Thermal stress in a (100) tin grain on copper

Problem

A tin finish is bonded to a thick copper base. One grain has (100) orientation: an a-axis (axis 1) lies along the film normal, while the other a-axis (axis 2) and the c-axis (axis 3) lie in the film plane. The assembly is stress-free at 293 K and is heated uniformly by ΔT = 60 K. Find the two in-plane stresses and the thickness strain.

Copper is cubic and expands isotropically, with α_sub = 16.5 ppm/K (compiled value, Kaye and Laby). The tin is represented by a model tetragonal crystal of class 4/mmm with these assumed parameters, so the results belong to the model:

C₁₁ = C₂₂ = 70 GPa, C₃₃ = 90 GPa
C₁₂ = 60 GPa, C₁₃ = C₂₃ = 35 GPa
α₁ = α₂ = 15 ppm/K, α₃ = 30 ppm/K

Treat the grain as a uniform, linearly elastic layer without edges, perfectly bonded and with a free top surface. The base expands freely and does not bend. All coefficients are independent of temperature. Tension is positive.

Solution

Step 1. Hooke's law

The elastic strain along axis j is the total strain εⱼ minus the free thermal strain: eⱼ = εⱼ − αⱼΔT. With Cᵢⱼ = Cⱼᵢ, the normal stresses are

σᵢ = Cᵢ₁e₁ + Cᵢ₂e₂ + Cᵢ₃e₃, i = 1, 2, 3.

In these crystal axes, shear does not couple to normal strain or to temperature. The base imposes no in-plane shear and the top surface carries no traction, so the shear stresses vanish.

Step 2. Clamping in the plane

Bonding sets ε₂ = ε₃ = α_sub ΔT. Hence

e₂ = (α_sub − α₂)ΔT = (1.50 ppm/K)(60 K) = 90 ppm,
e₃ = (α_sub − α₃)ΔT = (−13.5 ppm/K)(60 K) = −810 ppm.

Step 3. Free surface

The condition σ₁ = 0 gives

e₁ = −(C₁₂e₂ + C₁₃e₃)/C₁₁.

Substituting this into Hooke's law yields, for i = 2, 3,

σᵢ = Σⱼ Qᵢⱼ(α_sub − αⱼ)ΔT, with Qᵢⱼ = Cᵢⱼ − Cᵢ₁Cⱼ₁/C₁₁,

where the sum runs over j = 2, 3. The reduced stiffnesses are

Q₂₂ = C₁₁ − C₁₂²/C₁₁ = 18.6 GPa,
Q₂₃ = Q₃₂ = C₁₃(1 − C₁₂/C₁₁) = 5 GPa,
Q₃₃ = C₃₃ − C₁₃²/C₁₁ = 72.5 GPa.

Step 4. Stresses and thickness strain

Since 1 GPa × 1 ppm = 1 kPa, the stresses along the in-plane a-axis and the c-axis are

σ₂ = Q₂₂e₂ + Q₂₃e₃ = 1.67 MPa + (−4.05 MPa) = −2.38 MPa,
σ₃ = Q₂₃e₂ + Q₃₃e₃ = 0.450 MPa + (−58.7 MPa) = −58.3 MPa.

Step 3 gives e₁ = 328 ppm, so the thickness strain is

ε₁ = α₁ΔT + e₁ = 900 ppm + 328 ppm = 1228 ppm.

Step 5. Consequences

Both directions are compressed, and the stress along c is 24.5 times that along a. The a direction is in compression although its elastic strain is tensile, because the coupling term Q₂₃e₃ outweighs Q₂₂e₂.

The stress difference is

σ₂ − σ₃ = (Q₂₂ − Q₂₃)e₂ − (Q₃₃ − Q₂₃)e₃ = 55.9 MPa.

It has two sources: unequal expansion coefficients and unequal stiffnesses. Even with equal mismatch strains e₂ = e₃ = e, a difference (Q₂₂ − Q₃₃)e would remain. The a and c directions of the grain thus carry unequal stress although the copper expands equally in both.

Could a base with a different expansion coefficient leave the grain free of stress? The plot of σ₂ and σ₃ against α_sub, for the same model tin and ΔT = 60 K, shows that none can: σ₂ vanishes at 18.2 ppm/K, a little above the value for copper, but σ₃ only at 29.0 ppm/K. The two stresses become equal at 33.8 ppm/K, where both are tensile.

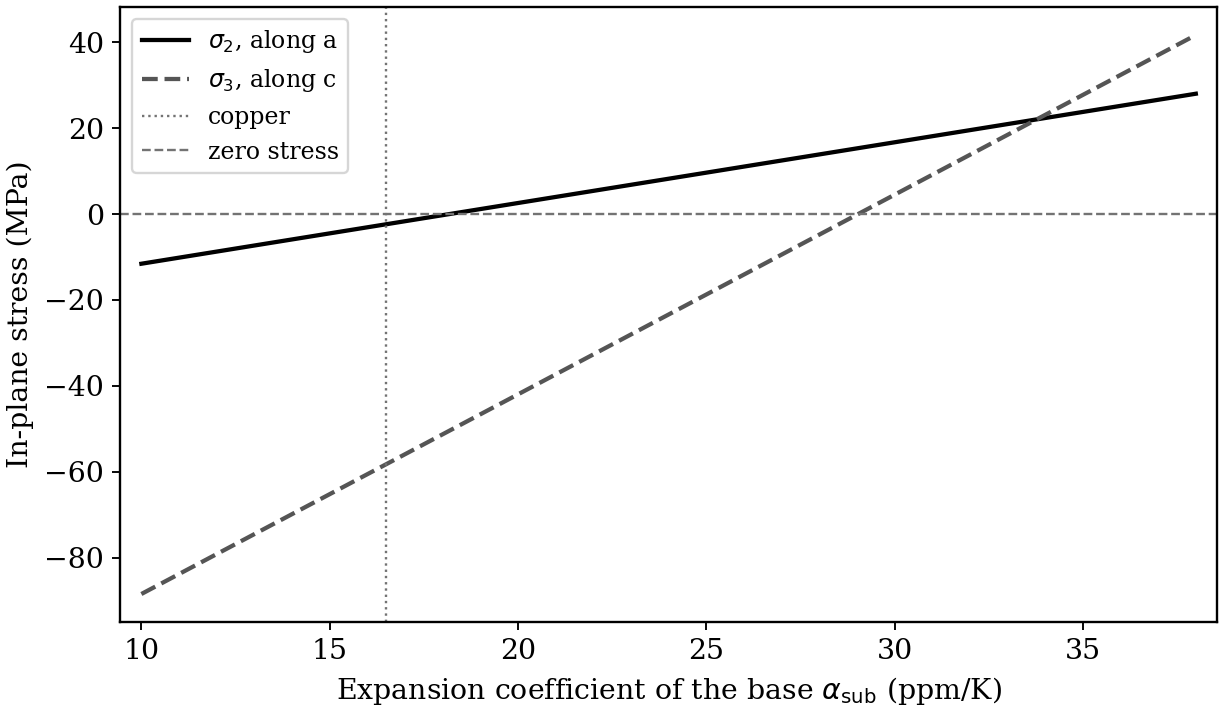

